\section*{Feedback-optimised ensembles and temperature ladders}

A Monte Carlo simulation in a generalised ensemble samples each configuration with a weight $W(x)$ that depends on one coordinate $x$, here a reduced energy. With symmetric proposals, the Metropolis rule accepts a move from $x$ to $y$ with probability $\min[1,W(y)/W(x)]$. The simulation then acts as a walker on a range $a\le x\le b$ of length $L=b-a$. If $g(x)$ is the density of states, the stationary density of the walker, its normalised histogram, is
\begin{equation}\label{eq:n}
n(x)=\frac{g(x)W(x)}{\int gW\,dx}.
\end{equation}
Integrals without limits run from $a$ to $b$, a prime means $d/dx$, and time is counted in sweeps of one attempted move per lattice site.

Canonical averages over this range at temperature $T$ are recovered by giving each sample of energy $E$ the factor $e^{-E/k_BT}/W$. Any positive $W$ therefore serves, and we choose the one that minimises the mean time $\tau$ of a round trip from $a$ to $b$ and back. Problems 1 to 4 rest on three premises.
\begin{enumerate}
\item[(i)] The coordinate is continuous and moves as a Markov diffusion with detailed balance, reflecting ends and local diffusivity $D(x)$.
\item[(ii)] Both $n$ and $D$ are smooth and positive on the whole range.
\item[(iii)] $D(x)$ stays the same when $W$ is changed.
\end{enumerate}
By premise (i), the probability density $p(x,t)$ and its flux $j$ obey
\begin{equation}\label{eq:flux}
\frac{\partial p}{\partial t}=-\frac{\partial j}{\partial x},\qquad
j=-Dn\,\frac{\partial}{\partial x}\left(\frac{p}{n}\right),
\end{equation}
so the flux vanishes for $p=n$.

\subsection*{Problem 1. The round-trip time}

Express $\tau$ through $n$ and $D$.

\paragraph{Solution.}
Let $u(x)$ be the mean time to reach $b$ for the first time from $x$. It obeys the backward Kolmogorov equation belonging to Eq.~\eqref{eq:flux}, with reflection at $a$ and absorption at $b$:
\begin{equation}
\frac{1}{n}\,(Dn\,u')'=-1,\qquad u'(a)=0,\qquad u(b)=0.
\end{equation}
Define the cumulative histogram $N(x)=\int_a^x n(y)\,dy$. Multiplying by $n$ and integrating from $a$ gives $Dn\,u'=-N$.

The mean time $v(x)$ to reach $a$ obeys the same equation with $v'(b)=0$ and $v(a)=0$, which gives $Dn\,v'=1-N$. A second integration yields the durations of the two legs:
\begin{equation}
u(a)=\int\frac{N}{Dn}\,dx,\qquad v(b)=\int\frac{1-N}{Dn}\,dx.
\end{equation}
In their sum $N$ cancels:
\begin{equation}\label{eq:tau}
\tau=\int\frac{dx}{D(x)\,n(x)}.
\end{equation}
Raising $n$ in a region lowers that region's contribution, but the normalisation then lowers $n$ elsewhere.

\subsection*{Problem 2. The best histogram}

Find the normalised density that minimises $\tau$. Bound the cost of missing it, and compare it with a flat histogram.

\paragraph{Solution.}
Introduce the normalised density
\begin{equation}\label{eq:nstar}
n_*(x)=\frac{1}{S\sqrt{D(x)}},\qquad S=\int\frac{dx}{\sqrt{D}}.
\end{equation}
Then $1/D=S^2n_*^2$. Since $n$ and $n_*$ both integrate to one, Eq.~\eqref{eq:tau} becomes
\begin{equation}\label{eq:excess}
\tau=S^2\int\frac{n_*^2}{n}\,dx
=S^2\left[1+\int\frac{(n-n_*)^2}{n}\,dx\right].
\end{equation}
The last integral is zero for $n=n_*$ and positive for any other density. Hence $n_*\propto1/\sqrt D$ is the unique minimiser, and
\begin{equation}\label{eq:taumin}
\tau_{\min}=\left(\int\frac{dx}{\sqrt D}\right)^2.
\end{equation}

Suppose the histogram is $n=n_*(1+\delta)$, with a relative error bounded by $|\delta(x)|\le\delta_0<1$. Equation~\eqref{eq:excess} gives
\begin{equation}
\frac{\tau}{\tau_{\min}}-1=\int\frac{n_*\,\delta^2}{1+\delta}\,dx\le\frac{\delta_0^2}{1-\delta_0}.
\end{equation}
Errors of up to 20\,\% in the histogram thus lengthen the round trip by at most 5.0\,\%.

A flat histogram, $n=1/L$, requires $W\propto1/g$ and has
\begin{equation}\label{eq:flat}
\tau_{\mathrm{flat}}=L\int\frac{dx}{D}.
\end{equation}
It coincides with $n_*$ precisely when $D$ is constant.

\subsection*{Problem 3. Measuring the diffusivity}

Label the walker ``up'' if the end it touched last is $a$, and ``down'' if it is $b$. Let $f(x)$ be the fraction of visits to $x$ that carry the label up, so that $f(a)=1$ and $f(b)=0$. Obtain $D$ from $n$, $f$ and $\tau$.

\paragraph{Solution.}
The stationary density of up-moving walkers is $nf$. The label does not affect the motion, so between the ends this density obeys Eq.~\eqref{eq:flux}. Its flux is constant in the stationary state:
\begin{equation}
j_\uparrow=-Dn\,f'.
\end{equation}
Dividing by $Dn$ and integrating over the range, with Eq.~\eqref{eq:tau}, gives $j_\uparrow\tau=f(a)-f(b)=1$. The flux is therefore $1/\tau$: one up-moving walker arrives at $b$ per round trip. It follows that $f$ decreases monotonically and that
\begin{equation}\label{eq:D}
|f'|=\frac{1}{\tau Dn},\qquad D=\frac{1}{\tau\,n\,|f'|}.
\end{equation}
The drop of $f$ across an interval equals that interval's share of the integral in Eq.~\eqref{eq:tau}. Two histograms, one for each label, supply both $n$ and $f$, and so determine $D$ up to the constant $\tau$.

\subsection*{Problem 4. The feedback step}

Construct the optimal weights from one run with arbitrary weights, and predict the new round-trip time. Show that the choice $n_{\mathrm{new}}=|f'|$ gains nothing.

\paragraph{Solution.}
Inserting Eq.~\eqref{eq:D} into Eq.~\eqref{eq:nstar} gives
\begin{equation}\label{eq:update}
n_{\mathrm{new}}=\frac{\sqrt{n\,|f'|}}{B},\qquad B=\int\sqrt{n\,|f'|}\,dx.
\end{equation}
By Eq.~\eqref{eq:n}, $W_{\mathrm{new}}/W$ is proportional to $n_{\mathrm{new}}/n$. The density of states cancels, and
\begin{equation}\label{eq:weights}
\ln W_{\mathrm{new}}=\ln W+\frac12\ln\frac{|f'|}{n}+\text{const}.
\end{equation}
Under premise (iii), and with the stationary $n$ and $f$, this single step reaches $n_*$. The same substitution gives $S=B\sqrt\tau$, so the first run already predicts the outcome:
\begin{equation}\label{eq:predict}
\tau_{\min}=B^2\,\tau.
\end{equation}

The step leaves $n$ unchanged when $|f'|$ is proportional to $n$. Both integrate to one, so the test for an optimal ensemble is
\begin{equation}\label{eq:fixed}
|f'|=n,\qquad\text{that is,}\qquad f=1-N.
\end{equation}

Finally, put $|f'|=1/(\tau Dn)$ in place of the density in Eq.~\eqref{eq:tau}. The new round-trip time is $\int\tau n\,dx=\tau$, the same as before. The densities $n$ and $|f'|$ give equal times, and the optimum is their normalised geometric mean.

\subsection*{Problem 5. Temperature ladders}

In parallel tempering, $M$ replicas occupy the rungs $T_1<\dots<T_M$ of a ladder, and neighbours exchange configurations. Assume that one tagged replica performs a Markov jump process, with the same rate $r_i$ in both directions between rungs $i$ and $i+1$. Carry the feedback step over to the positions of the rungs, keeping $M$, $T_1$ and $T_M$ fixed, and find its fixed point.

\paragraph{Solution.}
With symmetric rates, the replica spends the fraction $1/M$ of its time on each rung. Label it as in Problem 3, so that $f_1=1$ and $f_M=0$, and write $\Delta f_i=f_i-f_{i+1}$ and $\Delta T_i=T_{i+1}-T_i$. The flux of up-moving replicas is the same across every interval and equals one arrival per round trip. Since the $\Delta f_i$ sum to one,
\begin{equation}\label{eq:ladder}
\frac1\tau=\frac{r_i\,\Delta f_i}{M},\qquad \tau=M\sum_{i=1}^{M-1}\frac1{r_i}.
\end{equation}
The first relation takes the form of Eq.~\eqref{eq:D} if $n$ is replaced by the rung density $\eta$, with
\begin{equation}
\eta_i=\frac{1}{M\,\Delta T_i},\qquad
\left|\frac{df}{dT}\right|_i=\frac{\Delta f_i}{\Delta T_i},\qquad
D_i=r_i\,\Delta T_i^2.
\end{equation}
Applying Eq.~\eqref{eq:update} with the $D_i$ held at their current values gives
\begin{equation}\label{eq:eta}
\eta_{\mathrm{new},i}\propto\sqrt{\frac{1}{\Delta T_i}\left|\frac{df}{dT}\right|_i}
=\frac{\sqrt{\Delta f_i}}{\Delta T_i}.
\end{equation}
The old interval $i$ therefore holds the share
\begin{equation}\label{eq:share}
s_i=\frac{\sqrt{\Delta f_i}}{\sum_k\sqrt{\Delta f_k}}
\end{equation}
of the new density. Let $C(T)$ be the piecewise linear function that starts at $C(T_1)=0$ and rises by $s_i$ across interval $i$. The new rung $m$ is placed where $C=(m-1)/(M-1)$.

The $D_i$ depend on the spacings, so premise (iii) is not assumed for ladders, and the step is repeated with fresh readings of $f$. The rungs stay in place precisely when all $s_i$ are equal. Then $f$ falls linearly with the rung index and, by Eq.~\eqref{eq:ladder}, all rates are equal.

This fixed point minimises $\tau$ under one further premise. Let $1/r_i=\varphi(\Delta\lambda_i)$, where $\Delta\lambda_i$ is the increment of a fixed increasing function $\lambda(T)$, and $\varphi$ is convex, strictly increasing and common to all intervals. The sum of the increments is fixed, so by Jensen's inequality $\sum_i\varphi(\Delta\lambda_i)$ is least for equal increments, which is the case of equal rates.

\subsection*{Problem 6. An Ising layer with a flat histogram}

A model adsorbate layer on a wafer surface occupies a periodic square lattice of $N_s$ sites, with occupancies $c_i=0$ or $1$. Nearest neighbours attract with an assumed energy $\epsilon=0.1$~eV, and the chemical potential is $\mu=-2\epsilon$. Show that the layer is a two-dimensional Ising ferromagnet and locate its critical energy $x_c$.

Then adopt premises (i) to (iii), with an assumed diffusivity that has a dip at $x_c$:
\begin{equation}\label{eq:dip}
D(x)=\frac{D_0}{(1+A\ell)^2},\qquad \ell=\frac{1}{1+z^2},\qquad z=\frac{x-x_c}{w}.
\end{equation}
The assumed parameters are $D_0=0.01$ per sweep, $A=9$ and $w=0.05$, and the results below belong to this model. For a flat histogram, find $\tau$ and the drop of $f$ across the critical window $|x-x_c|\le w$.

\paragraph{Solution.}
Substitute $c_i=(1+\sigma_i)/2$ with spins $\sigma_i=\pm1$. Each site has four neighbours, so with each bond $\langle ik\rangle$ counted once,
\begin{equation}
-\epsilon\sum_{\langle ik\rangle}c_ic_k-\mu\sum_ic_i
=-\frac\epsilon4\sum_{\langle ik\rangle}\sigma_i\sigma_k
-\left(\epsilon+\frac\mu2\right)\sum_i\sigma_i+\text{const}.
\end{equation}
At $\mu=-2\epsilon$ the field term vanishes. What remains is the Ising energy $E=-J\sum_{\langle ik\rangle}\sigma_i\sigma_k$ with $J=\epsilon/4=25$~meV.

Take $x=E/(N_sJ)$, running from the ground state at $a=-2$ to the infinite-temperature mean at $b=0$, so that $L=2$. Onsager's solution for the infinite lattice gives
\begin{equation}
x_c=-\sqrt2,\qquad T_c=\frac{2J}{k_B\ln(1+\sqrt2)}=658~\mathrm{K}.
\end{equation}
At $x_c$ the model diffusivity lies below $D_0$ by the factor $(1+A)^2=100$.

With $z_a$ and $z_b$ the values of $z$ at the ends, the integrals needed are
\begin{equation}
I_1=\int\ell\,dx=w\Big[\arctan z\Big]_{z_a}^{z_b},\qquad
I_2=\int\ell^2dx=\frac w2\left[\arctan z+\frac{z}{1+z^2}\right]_{z_a}^{z_b}.
\end{equation}
Their values are $I_1=0.151$ and $I_2=0.0785$, and they give
\begin{equation}
\begin{aligned}
Q_1&=\int(1+A\ell)\,dx=L+AI_1=3.359,\\
Q_2&=\int(1+A\ell)^2dx=L+2AI_1+A^2I_2=11.08.
\end{aligned}
\end{equation}
Equations~\eqref{eq:flat} and \eqref{eq:D} now yield
\begin{equation}\label{eq:flatrun}
\tau_{\mathrm{flat}}=\frac{LQ_2}{D_0}=2216\ \text{sweeps},\qquad
|f'|=\frac{(1+A\ell)^2}{Q_2}.
\end{equation}
Integrating $|f'|$ over the window $-1\le z\le1$ gives the drop
\begin{equation}
\frac{w}{Q_2}\left[2+\pi A+\left(\frac\pi4+\frac12\right)A^2\right]=0.606.
\end{equation}
The window accounts for 60.6\,\% of the round-trip integral, while it receives the fraction $2w/L$ of the samples, or 5.0\,\%.

\subsection*{Problem 7. Feedback for the Ising layer}

Apply the feedback step to the run of Problem 6. Find the new weights, the gain in round-trip time and the new share of samples in the critical window.

\paragraph{Solution.}
Insert $n=1/L$, $W\propto1/g$ and the slope from Eq.~\eqref{eq:flatrun} into Eqs.~\eqref{eq:update} and \eqref{eq:weights}:
\begin{equation}
n_{\mathrm{new}}=\frac{1+A\ell}{Q_1},\qquad
\ln W_{\mathrm{new}}=-\ln g+\ln(1+A\ell)+\text{const}.
\end{equation}
The histogram now peaks at the critical energy, where it is $L(1+A)/Q_1=5.95$ times the flat one. The normalising integral is $B=Q_1/\sqrt{LQ_2}=0.714$, and Eq.~\eqref{eq:predict} gives
\begin{equation}
\tau_{\min}=B^2\tau_{\mathrm{flat}}=\frac{Q_1^2}{D_0}=1129\ \text{sweeps}.
\end{equation}
Inserting Eq.~\eqref{eq:dip} directly into Eq.~\eqref{eq:taumin} gives the same expression. A long run of given length thus completes $1/B^2=1.96$ times as many round trips as with the flat histogram.

The share of samples in the window rises to
\begin{equation}
\frac{w}{Q_1}\left(2+\frac{\pi A}{2}\right)=0.240.
\end{equation}
By Eq.~\eqref{eq:fixed}, this is also the new drop of $f$ across the window. The critical region now takes 24.0\,\% of the samples and contributes the same percentage of the round-trip integral.

The reduced energy $x$ runs from $a$ to $b$ in the figure, which shows the flat histogram, the slope $|f'|$ of the flat run and $n_{\mathrm{new}}$ on a logarithmic scale, for $A=9$ and $w=0.05$. The slope peaks at $x_c$ with the value 9.03, whereas $n_{\mathrm{new}}$, the normalised geometric mean of the other two densities, rises only to 2.98. The extra samples near $x_c$ come from the rest of the range, where $n_{\mathrm{new}}$ falls below $1/L$.

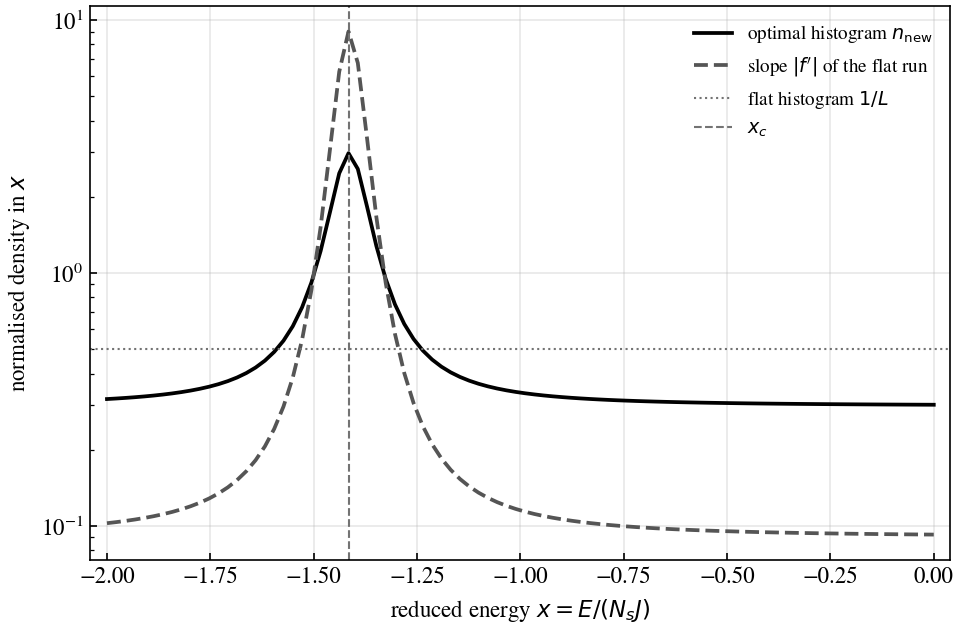

\subsection*{Problem 8. A ladder for the Ising layer}

The same layer is simulated on five rungs from 550 K to 750 K, equally spaced by 50 K. As data of the exercise, take the interior readings $f_2=0.9$, $f_3=0.7$ and $f_4=0.15$. Carry out one feedback step.

\paragraph{Solution.}
Equation~\eqref{eq:share} gives the following shares.
\begin{center}
\begin{tabular}{ccccc}
$i$ & interval (K) & $\Delta f_i$ & $s_i$ & $C(T_{i+1})$\\ \hline
1 & 550--600 & 0.10 & 0.167 & 0.167\\
2 & 600--650 & 0.20 & 0.236 & 0.403\\
3 & 650--700 & 0.55 & 0.392 & 0.795\\
4 & 700--750 & 0.15 & 0.205 & 1
\end{tabular}
\end{center}
The third interval contains $T_c$ and has the largest drop of $f$, so by Eq.~\eqref{eq:ladder} it has the lowest exchange rate.

The new interior rungs lie at $C=1/4$, $1/2$ and $3/4$. The first of these values falls in interval 2 and the other two fall in interval 3. Linear interpolation within the relevant interval $i$,
\begin{equation}
T_m^{\mathrm{new}}=T_i+\frac{\Delta T_i}{s_i}\left[\frac{m-1}{4}-C(T_i)\right],
\end{equation}
gives 618 K, 662 K and 694 K. The step places two of the three interior rungs inside the old interval that contains the critical temperature, at a spacing of 31.9 K instead of 50 K.